# Skewness of linewidth under dose noise

I derive the skewness of the printed width of a two-beam grating whose exposure dose fluctuates normally with a small relative standard deviation $s$. For a positive-tone resist printed at equal line and space, the leading term is $-6s$ for the space and $+6s$ for the line, and it contains neither the pitch nor the image contrast. I also derive the next term, in which the contrast enters, and the consequences for a uniformity budget and for dose correction.

## 1. Premises and conventions

**P1, image.** Two coherent plane waves of vacuum wavelength $\lambda$ travel in a lossless immersion medium of index $n$, at angles $\pm\vartheta$ to the wafer normal $z$. The grating runs periodically along $x$. Both waves are polarised along the lines, in the $y$ direction, and have real positive amplitudes $E_1$ and $E_2$. I model the resist as a thin layer that responds to the intensity of these two waves.

**P2, blur.** The latent image is the intensity convolved with a normalised Gaussian of standard deviation $\ell>0$. The blur does not depend on dose.

**P3, threshold and tone.** The resist is removed where the local latent dose exceeds a fixed threshold $D_T$, and it stays elsewhere. This is positive tone: the space, of width $w$, is centred on an image maximum, and the line, of width $L$, on a minimum.

**P4, noise.** The dose averaged over a period is $D=D_0(1+\delta)$, where $\delta$ is normal with mean zero and standard deviation $s$. One value of $\delta$ applies to a line and both neighbouring spaces. The statistical ensemble is the set of such exposures, with pitch, contrast and threshold held fixed. A draw with $\delta\le-1$ counts as no exposure.

**P5, working point.** The nominal dose $D_0$ prints equal lines and spaces.

Angle brackets denote averages over $\delta$. For a random quantity $X$ I define the variance, the third central moment and the skewness by

$$
\sigma_X^2=\big\langle (X-\langle X\rangle)^2\big\rangle,\qquad
\mu_{3,X}=\big\langle (X-\langle X\rangle)^3\big\rangle,\qquad
\gamma_X=\frac{\mu_{3,X}}{\sigma_X^3}.
$$

Under a map $X\mapsto\alpha X+\beta$ with constants $\alpha\ne0$ and $\beta$, the third central moment is multiplied by $\alpha^3$ and the standard deviation by $|\alpha|$. Hence

$$
\gamma_{\alpha X+\beta}=\operatorname{sgn}(\alpha)\,\gamma_X. \tag{1}
$$

Order symbols in $s$ refer to the limit $s\to0$ at fixed contrast.

## 2. The latent image

By P1 the two fields are parallel and add as scalars. With $k_x=(2\pi n/\lambda)\sin\vartheta$ and $k_z=(2\pi n/\lambda)\cos\vartheta$, the total field is

$$
E(x,z)=\left(E_1e^{ik_xx}+E_2e^{-ik_xx}\right)e^{ik_zz}.
$$

The common factor $e^{ik_zz}$ has unit modulus, so

$$
|E|^2=E_1^2+E_2^2+2E_1E_2\cos(2k_xx).
$$

The period of this intensity is the pitch,

$$
p=\frac{\pi}{k_x}=\frac{\lambda}{2n\sin\vartheta}. \tag{2}
$$

The convolution in P2 leaves the constant term unchanged. For the cosine I expand $\cos[2\pi(x-\xi)/p]$ by the addition theorem. The part odd in $\xi$ integrates to zero, and the even part is the Fourier transform of a Gaussian:

$$
\int_{-\infty}^{\infty}\frac{e^{-\xi^2/2\ell^2}}{\sqrt{2\pi}\,\ell}\cos\frac{2\pi(x-\xi)}{p}\,d\xi
=e^{-2\pi^2\ell^2/p^2}\cos\frac{2\pi x}{p}.
$$

After division by its mean, the latent image is therefore

$$
I(x)=1+C\cos\frac{2\pi x}{p},\qquad
C=\frac{2E_1E_2}{E_1^2+E_2^2}\,e^{-2\pi^2\ell^2/p^2}. \tag{3}
$$

The number $C$ equals $(I_{\max}-I_{\min})/(I_{\max}+I_{\min})$, and I call it the contrast. Since $2E_1E_2\le E_1^2+E_2^2$ and $\ell>0$, it lies in the range $0<C<1$. Beam imbalance and blur enter the rest of the derivation through this one number.

## 3. Width as a function of dose

The local latent dose is $D\,I(x)$. The space centred on $x=0$ has its edges at $x=\pm w/2$, where by P3

$$
D_0(1+\delta)\left(1+C\cos\frac{\pi w}{p}\right)=D_T. \tag{4}
$$

P5 requires $w=p/2$ at $\delta=0$. The cosine vanishes there, so $D_0=D_T$ for any contrast. Dividing (4) by $D_0(1+\delta)$ gives

$$
C\cos\frac{\pi w}{p}=\frac{1}{1+\delta}-1=-u,\qquad u\equiv\frac{\delta}{1+\delta}=1-\frac{D_0}{D}.
$$

I write $\pi w/p=\pi/2+\psi$, so that the cosine becomes $-\sin\psi$. For $0<w<p$ the angle $\psi$ lies between $-\pi/2$ and $\pi/2$, which is the principal branch of the arcsine. The width is then

$$
w=\frac p2+\frac p\pi\arcsin\frac{u}{C}. \tag{5}
$$

This solution exists for $|u|<C$. Inverting the definition of $u$ gives $\delta=u/(1-u)$, so the printing range is

$$
\delta_-<\delta<\delta_+,\qquad \delta_-=-\frac{C}{1+C},\qquad \delta_+=\frac{C}{1-C}. \tag{6}
$$

For $\delta\le\delta_-$ the dose at the image maximum does not exceed the threshold, and $w=0$. For $\delta\ge\delta_+$ the dose at the minimum reaches the threshold, and $w=p$. With these two extensions $w(\delta)$ is continuous, nondecreasing and bounded on the whole real line. All its moments therefore exist, although the normal distribution extends to the pole of $u$ at $\delta=-1$.

By P4 both spaces beside a line receive the same dose, so $L=p-w$. Equation (1) with $\alpha=-1$ gives

$$
\gamma_L=-\gamma_w \tag{7}
$$

for any $s>0$, and it is enough to treat the space.

I separate the scale of the fluctuation from its shape by writing

$$
w=\frac p2+A\,Y,\qquad A=\frac{p}{\pi C}. \tag{8}
$$

Inside the printing range $Y=C\arcsin(u/C)$, and outside it $Y=\pm\pi C/2$. The slope $dY/d\delta$ is 1 at $\delta=0$, so the length $A$ is the change of space width per unit relative dose. Since $A>0$, equation (1) gives $\gamma_w=\gamma_Y$. The function $Y$ does not contain $p$. At given contrast the skewness is thus independent of pitch to all orders in $s$.

## 4. Expansion in the dose error

Near $\delta=0$ the geometric series gives

$$
u=\delta-\delta^2+\delta^3-\delta^4+O(\delta^5),\qquad u^3=\delta^3-3\delta^4+O(\delta^5).
$$

The arcsine is odd, so its series has no quadratic term:

$$
Y=u+\frac{u^3}{6C^2}+O(u^5).
$$

Substituting the first two series into the third, I obtain

$$
Y=\delta+a\delta^2+b\delta^3+c\delta^4+O(\delta^5), \tag{9}
$$

with

$$
a=-1,\qquad b=1+\frac{1}{6C^2},\qquad c=-1-\frac{1}{2C^2}. \tag{10}
$$

The quadratic coefficient comes entirely from the reciprocal $1/(1+\delta)$ in the threshold condition. The contrast first appears in the cubic coefficient.

The Taylor series describes $Y$ near the origin, whereas the average runs over the whole real line, so I have to justify averaging term by term. Let $f$ be one of $Y$, $Y^2$, $Y^3$, and let $P_N$ be its Taylor polynomial of degree $N$ at the origin. I choose $\rho>0$ such that the interval $[-\rho,\rho]$ lies inside the printing range (6).

For $|\delta|\le\rho$ the function $f$ is smooth, and Taylor's theorem bounds $|f-P_N|$ by a constant times $|\delta|^{N+1}$. For $|\delta|>\rho$ the function $f$ is bounded, and each power with $0\le j\le N$ obeys $|\delta|^j\le\rho^{\,j-N-1}|\delta|^{N+1}$. A bound of the same form therefore holds there too. Taking the larger of the two constants, I have

$$
|f(\delta)-P_N(\delta)|\le M\,|\delta|^{N+1}\quad\text{for all real }\delta,
$$

where $M$ depends on $f$, $N$ and $C$ but not on $s$. The average of $|\delta|^{N+1}$ is proportional to $s^{N+1}$, so

$$
\langle f\rangle=\langle P_N\rangle+O(s^{N+1}). \tag{11}
$$

The error term in (11) includes the exposures in which the space closes or the line disappears.

## 5. The first three moments

I keep $a$, $b$ and $c$ general in this section, so that the formulas apply to any bounded function that is smooth near the origin and has an expansion of the form (9).

The odd moments of a centred normal variable vanish by symmetry. Integration by parts gives $\langle\delta^{j+2}\rangle=(j+1)s^2\langle\delta^j\rangle$, and hence

$$
\langle\delta^2\rangle=s^2,\qquad\langle\delta^4\rangle=3s^4,\qquad\langle\delta^6\rangle=15s^6.
$$

**Mean.** I apply (11) to $Y$ with $N=5$. The first, third and fifth powers average to zero, leaving

$$
\langle Y\rangle=as^2+3cs^4+O(s^6). \tag{12}
$$

**Variance.** Squaring (9) gives

$$
Y^2=\delta^2+2a\delta^3+(a^2+2b)\delta^4+O(\delta^5).
$$

Again with $N=5$,

$$
\langle Y^2\rangle=s^2+3(a^2+2b)s^4+O(s^6).
$$

Subtracting $\langle Y\rangle^2=a^2s^4+O(s^6)$, I find

$$
\sigma_Y^2=s^2+(2a^2+6b)s^4+O(s^6). \tag{13}
$$

**Third central moment.** Cubing (9) gives

$$
Y^3=\delta^3+3a\delta^4+3(a^2+b)\delta^5+(a^3+6ab+3c)\delta^6+O(\delta^7).
$$

Here I take $N=7$. The seventh power averages to zero, so its coefficient is not needed:

$$
\langle Y^3\rangle=9as^4+15(a^3+6ab+3c)s^6+O(s^8).
$$

The central moment is $\mu_{3,Y}=\langle Y^3\rangle-3\langle Y\rangle\langle Y^2\rangle+2\langle Y\rangle^3$. Its second and third terms are

$$
-3\langle Y\rangle\langle Y^2\rangle=-3as^4-9(a^3+2ab+c)s^6+O(s^8),
$$

$$
2\langle Y\rangle^3=2a^3s^6+O(s^8).
$$

At order $s^4$ the sum is $9a-3a=6a$. At order $s^6$ the coefficient of $a^3$ is $15-9+2=8$, that of $ab$ is $90-18=72$, and that of $c$ is $45-9=36$. Therefore

$$
\mu_{3,Y}=6as^4+(8a^3+72ab+36c)s^6+O(s^8). \tag{14}
$$

**Skewness.** The binomial series applied to (13) gives

$$
\sigma_Y^{-3}=s^{-3}\left[1-(3a^2+9b)s^2+O(s^4)\right].
$$

Multiplying by (14) adds $-18a^3-54ab$ to the coefficient of the second term, so that

$$
\gamma_Y=6as+(-10a^3+18ab+36c)s^3+O(s^5). \tag{15}
$$

The leading skewness is thus set by $a$, which is half the ratio of the second derivative of the dose response to the first. A factor common to both derivatives cancels from it.

## 6. The result for equal lines and spaces

I now insert the coefficients (10) and restore the scale $A$ from (8). Equations (12) and (13) become

$$
\langle w\rangle-\frac p2=-As^2\left[1+\left(3+\frac{3}{2C^2}\right)s^2+O(s^4)\right], \tag{16}
$$

$$
\sigma_w^2=A^2s^2\left[1+\left(8+\frac1{C^2}\right)s^2+O(s^4)\right]. \tag{17}
$$

The cubic coefficient in (15) is

$$
10-18\left(1+\frac1{6C^2}\right)-36\left(1+\frac1{2C^2}\right)=-44-\frac{21}{C^2}.
$$

Together with (7), this gives the result:

$$
\boxed{\;\gamma_w=-\gamma_L=-6s-\left(44+\frac{21}{C^2}\right)s^3+O(s^5)\;} \tag{18}
$$

Under P1 to P5, the space has skewness $-6s$ and the line has skewness $+6s$ to leading order, whatever the pitch and the contrast. The ratio of the second term of (18) to the first is

$$
r=\left(\frac{22}{3}+\frac{7}{2C^2}\right)s^2. \tag{19}
$$

This ratio is small when $s\ll C$. By (6), the same condition places both ends of the printing range many standard deviations from the nominal dose.

At leading order the standard deviation $As$ is proportional to $p/C$, while the skewness stays fixed. Raising the contrast therefore narrows the distribution without removing its asymmetry. Any fixed change of the exposure that keeps the form (3) and the mean dose but alters $C$ rescales the spread and leaves the leading skewness as it was.

The sign follows the tone in P3. If the resist instead stays where the dose exceeds the threshold, the width given by (5) belongs to the line. The line then has skewness $-6s$ and the space $+6s$.

## 7. The roles of the working point and the noise law

### A working point with bias

I drop P5 and let the nominal dose print a space of any width $w_0$ between $0$ and $p$. Let $x_e(\delta)=w/2$ be the edge position and $I_0=I(w_0/2)$. The threshold condition reads

$$
I(x_e)=\frac{I_0}{1+\delta}.
$$

I differentiate once and twice with respect to $\delta$ and set $\delta=0$. With dots for derivatives in $\delta$ and primes for derivatives in $x$ at the nominal edge,

$$
I'\dot x_e=-I_0,\qquad I''\dot x_e^{\,2}+I'\ddot x_e=2I_0.
$$

The edge lies on the falling flank of the image, so $I'<0$ and $\dot x_e=-I_0/I'$ is positive. The normalised displacement $(x_e-w_0/2)/\dot x_e$ then has the form (9) and, by (1), the same skewness as $w$. Solving the second relation for $\ddot x_e$ gives its quadratic coefficient:

$$
a=\frac{\ddot x_e}{2\dot x_e}=-1+\frac{I_0I''}{2I'^2}. \tag{20}
$$

The first term is the reciprocal dose dependence found before. The second measures the curvature of the image at the edge. With $\theta_0=\pi w_0/p$, the sinusoid (3) has

$$
I_0=1+C\cos\theta_0,\qquad I'=-\frac{2\pi}{p}C\sin\theta_0,\qquad I''=-\frac{4\pi^2}{p^2}C\cos\theta_0.
$$

Equations (15) and (20) now give

$$
\gamma_w=-6s\left[1+\frac{\cos\theta_0\,(1+C\cos\theta_0)}{2C\sin^2\theta_0}\right]+O(s^3). \tag{21}
$$

The part of the bracket that depends on contrast is $\cos\theta_0/(2C\sin^2\theta_0)$. It vanishes if and only if $\theta_0=\pi/2$. Equal line and space, where the edge sits at the inflection point of the image, is therefore the one working point at which the leading skewness is independent of contrast.

For a small bias $\Delta=w_0-p/2$, I have $\cos\theta_0=-\sin(\pi\Delta/p)$, and the bracket in (21) becomes

$$
1-\frac{\pi\Delta}{2Cp}+O\!\left(\frac{\Delta^2}{p^2}\right). \tag{22}
$$

A slightly widened space has a skewness of smaller magnitude, and a slightly narrowed space has one of larger magnitude.

### Noise that is normal in the logarithm of dose

I restore P5 and replace P4 by $D=D_0e^{\eta}$, where $\eta$ is normal with mean zero and standard deviation $s$. The relative standard deviation of the dose is then $(e^{s^2}-1)^{1/2}=s+O(s^3)$, the same as before at leading order. Now

$$
u=1-e^{-\eta}=\eta-\tfrac12\eta^2+O(\eta^3),
$$

so $a=-1/2$, and (15) gives $\gamma_w=-3s+O(s^3)$. The contrast still drops out, but the coefficient is halved. The factor 6 in (18) thus rests on the premise that the dose itself is normal.

## 8. Consequences for the budget and for dose correction

I return to P1 to P5. Let $\varphi$ be the standard normal density and $Q(z)=\tfrac12\operatorname{erfc}(z/\sqrt2)$ its upper tail probability.

**Quantiles.** Because $w$ increases with $\delta$ throughout the printing range, the quantiles of dose map directly onto quantiles of width. For $m>0$ with $ms<C/(1+C)$, the dose errors $\pm ms$ give

$$
w_\pm=\frac p2+\frac p\pi\arcsin\frac{\pm ms}{C(1\pm ms)}, \tag{23}
$$

and each of the two tails beyond them has probability $Q(m)$. The median is $p/2$. By (9), $w_\pm-p/2=A(\pm ms-m^2s^2)+O(s^3)$. Subtracting the mean (16) and dividing by the standard deviation from (17), I obtain

$$
\frac{w_\pm-\langle w\rangle}{\sigma_w}=\pm m-(m^2-1)s+O(s^2).
$$

For $m>1$ both limits are displaced towards narrow spaces relative to the symmetric budget $\langle w\rangle\pm m\sigma_w$. The leading displacement, in units of $\sigma_w$, is $(m^2-1)\gamma_w/6$ and is independent of contrast.

**Tail probabilities.** I impose a tolerance $|w-p/2|\le t$ with $0<t<p/2$. By (5) it is equivalent to $|u|\le q$, where $q=C\sin(\pi t/p)$. The two limits correspond to $\delta=-q/(1+q)$ and $\delta=q/(1-q)$. The probabilities of a space that is too narrow and of one that is too wide are therefore

$$
P_{\rm n}=Q\!\left(\frac{q}{s(1+q)}\right),\qquad P_{\rm w}=Q\!\left(\frac{q}{s(1-q)}\right). \tag{24}
$$

Since $Q$ decreases, $P_{\rm n}>P_{\rm w}$: narrow spaces, and with them wide lines, are the more frequent violation. For $t=mAs$ I have $q=ms+O(s^3)$, and the two arguments are $m-m^2s$ and $m+m^2s$ up to terms of order $s^2$. Using $d\ln Q/dz=-\varphi/Q$ gives

$$
\ln\frac{P_{\rm n}}{P_{\rm w}}=2m^2s\,\frac{\varphi(m)}{Q(m)}+O(s^2), \tag{25}
$$

whose leading term again contains neither pitch nor contrast.

**Dose correction.** I now raise the set dose by a fraction $\varepsilon$, so that $D=D_0(1+\varepsilon)(1+\delta)$. The total relative error is $\delta+\varepsilon+\varepsilon\delta$. For $\varepsilon$ of order $s^2$, inserting it in (9) and averaging gives $\langle Y\rangle=\varepsilon-s^2+O(s^4)$. The correction that centres the mean width is thus $\varepsilon=s^2$ at leading order.

To centre the two quantiles instead, I need opposite values of $u$ at $\delta=\pm ms$, because (5) is odd in $u$ about $p/2$. This condition reads

$$
\frac{1}{1+\varepsilon}\left(\frac1{1+ms}+\frac1{1-ms}\right)=2,
$$

and its solution is

$$
\varepsilon_m=\frac{m^2s^2}{1-m^2s^2}. \tag{26}
$$

With this dose $u=\pm ms$ at the two quantiles, which therefore lie at $p/2\pm(p/\pi)\arcsin(ms/C)$. For $m\ne1$ the two corrections differ at order $s^2$, so one dose setting cannot centre both the mean and the quantiles. Either correction introduces a bias $\Delta$ of order $s^2$. By (22) it changes the skewness at order $s^3$ and leaves the term $-6s$ in place.

## 9. Numerical illustration

I take a two-beam immersion grating of pitch $p$ = 80 nm with relative dose noise $s$ = 0.01. The assumed parameters of the model are a wavelength of 193 nm, an immersion index of 1.4, equal beam amplitudes and a blur of $\ell$ = 10 nm. The numbers below belong to this model.

Equation (2) gives $\sin\vartheta$ = 0.862, which is below 1, so the two beams propagate. Equation (3) gives $C$ = 0.735, and the dose sensitivity in (8) is $A$ = 34.7 nm. By (6) the space closes at $\delta_-$ = −0.423 and the line disappears at $\delta_+$ = 2.77.

From (17) the standard deviation of either width is 0.347 nm. From (16) the mean space is narrower than half the pitch by 0.00347 nm. The leading skewness is −0.060 for the space and 0.060 for the line, and the relative correction (19) is 0.14 percent.

To vary the contrast at fixed pitch and noise, I also use assumed blurs of 5 nm and 20 nm. For each blur I integrate the unexpanded width (5) numerically against the normal density over $|\delta|\le10s$. This interval lies inside the printing range in all three cases, and the probability outside it is 1.5 × 10⁻²³.

| Blur (nm) | Contrast | $\sigma_w$ by integration (nm) | $\gamma_w$ by integration | $\gamma_w$ from the two terms of (18) |
|---|---|---|---|---|
| 5 | 0.926 | 0.275 | −0.06007 | −0.06007 |
| 10 | 0.735 | 0.347 | −0.06008 | −0.06008 |
| 20 | 0.291 | 0.875 | −0.06029 | −0.06029 |

Across the table the standard deviation grows more than threefold, while the skewness stays within 1 percent of $-6s$.

For the blur of 10 nm, printing the space with an assumed bias of $\Delta$ = 2 nm changes the leading skewness to −0.0570, by (21). This change is larger than the cubic term of (18) at the same contrast.

Equation (21) singles out equal line and space as the one working point at which the leading skewness is independent of contrast. To show this I plot $\gamma_w$ against $C$ at $p$ = 80 nm and $s$ = 0.01, using the two terms of (18) for zero bias and the leading term (21) for $\Delta$ = ±2 nm. The unbiased curve stays close to $-6s$ over the whole range, whereas the biased curves lie on either side of it and move away as the contrast falls.

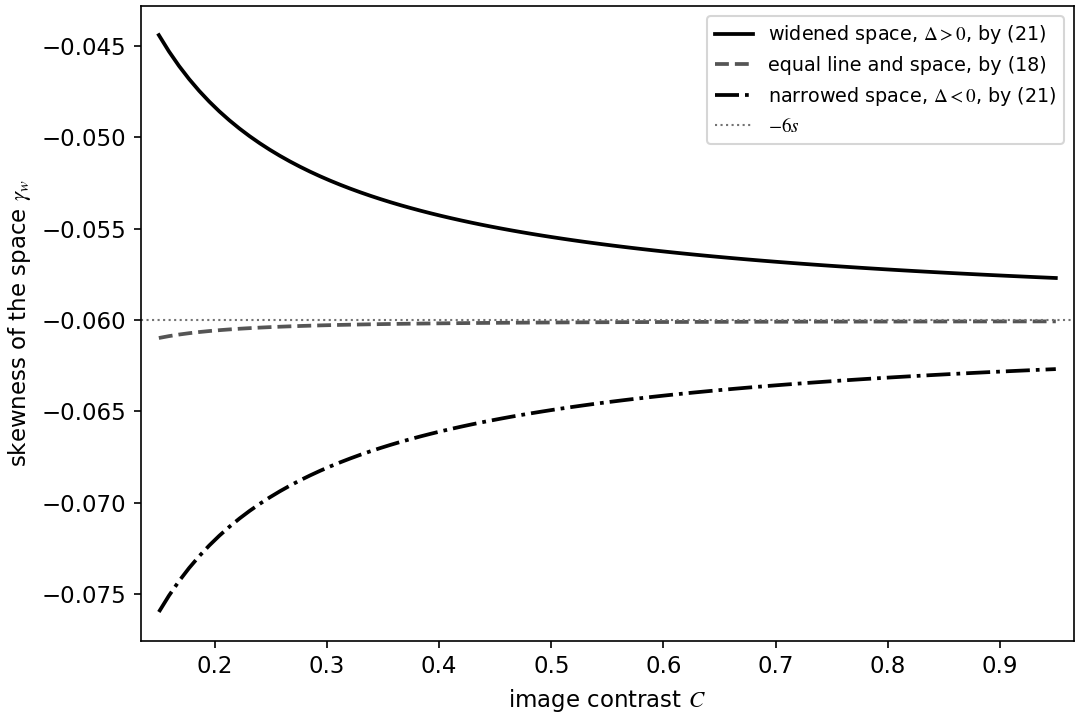

Finally I evaluate the budget at zero bias for the same blur, with $m=3$. By (23) the lower quantile of the space lies 1.072 nm below half the pitch, and the upper quantile lies 1.010 nm above it. For the symmetric tolerance $t=3As$ = 1.04 nm, equation (24) gives $P_{\rm n}$ = 0.00180 and $P_{\rm w}$ = 9.94 × 10⁻⁴. Their ratio is 1.8, and the contrast-independent leading term of (25) gives 1.8. Centring the mean width takes a dose increase of 0.010 percent, whereas centring the two quantiles by (26) takes 0.090 percent and places them 1.04 nm on either side of half the pitch.